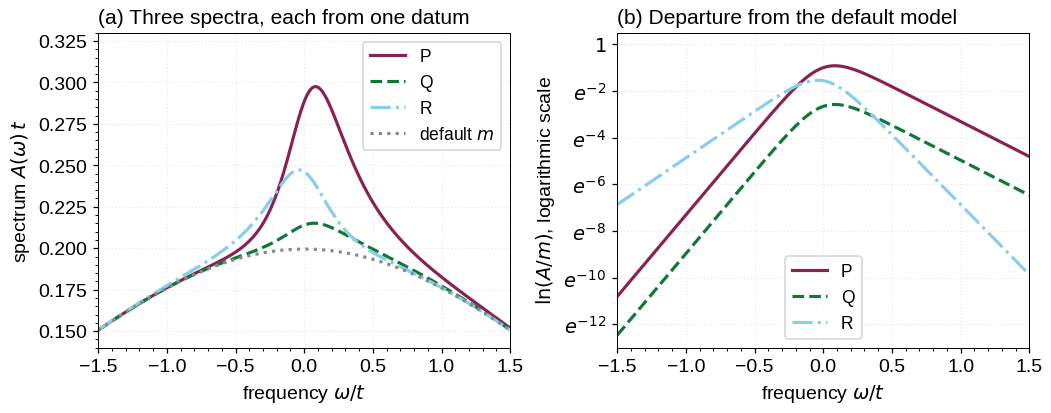

Each spectrum $A$ is a maximum entropy fit to one constructed value of a fermionic imaginary-time Green's function, starting from a Gaussian default model $m$. With a single datum at time $\tau$, the fit can depart from $m$ only along the kernel:

$$\ln\frac{A}{m}=cK,\qquad K=\frac{e^{-\tau\omega}}{1+e^{-\beta\omega}},\qquad \hbar=k_B=1.$$

All three fits share the inverse temperature $\beta$, the regularization weight $\alpha$ and the noise level $\sigma$.

**1. Which two data were taken at the same imaginary time?**

P and Q. In panel (b) their vertical separation is the same at every frequency. The logarithm of $cK$ is $\ln c+\ln K$, so changing $c$ shifts a curve rigidly, whereas changing $\tau$ tilts it.

**2. What are $\beta$ and the two values of $\tau$?**

Far to the right, $K\to e^{-\tau\omega}$, so the slope in (b) is $-\tau$. Far to the left, $K\to e^{(\beta-\tau)\omega}$, with slope $\beta-\tau$. Between $\omega/t=-1.5$ and $-0.5$, P climbs by about 7 units in the exponent; between $0.5$ and $1.5$ it drops by about 3. Hence $\tau_P=3/t$ and $\beta=10/t$. R's right arm is twice as steep, giving $\tau_R=6/t$. Its left arm provides an independent check: the two steepnesses must again add up to $\beta t$.

**3. Why do P and R peak on opposite sides of $\omega=0$ in panel (a)?**

Setting $d\ln K/d\omega=0$ gives

$$\omega_*=\frac1\beta\ln\frac{\beta-\tau}{\tau},$$

which is $+0.085\,t$ for P and $-0.041\,t$ for R. The sign records whether the datum lies before or after $\beta/2$. Since $m$ is symmetric about zero, the side on which each peak sits reveals the measurement time; it is no evidence for a level at that energy. The slope of $m$ pulls the maxima of $A$ only slightly towards zero.

**4. Can the figure tell how much misfit R leaves compared with P, without the data values?**

Yes, from one crossing. Stationarity of the fit gives $c=(G-G_{\rm fit})/(\alpha\sigma^2)$, where $G$ is the datum and $G_{\rm fit}$ its fitted value. With $\alpha$ and $\sigma$ shared, the ratio of the amplitudes $c$ is the ratio of the remaining misfits. Where P and R cross, $c_PK_P=c_RK_R$; the denominators contain only $\beta$ and cancel, leaving

$$\frac{c_R}{c_P}=e^{(\tau_R-\tau_P)\,\omega_\times}=e^{3\omega_\times/t}.$$

Read $\omega_\times$ where the solid and dash-dotted curves meet. Its sign alone shows which fit leaves the larger misfit; its value puts R's at a little under six tenths of P's.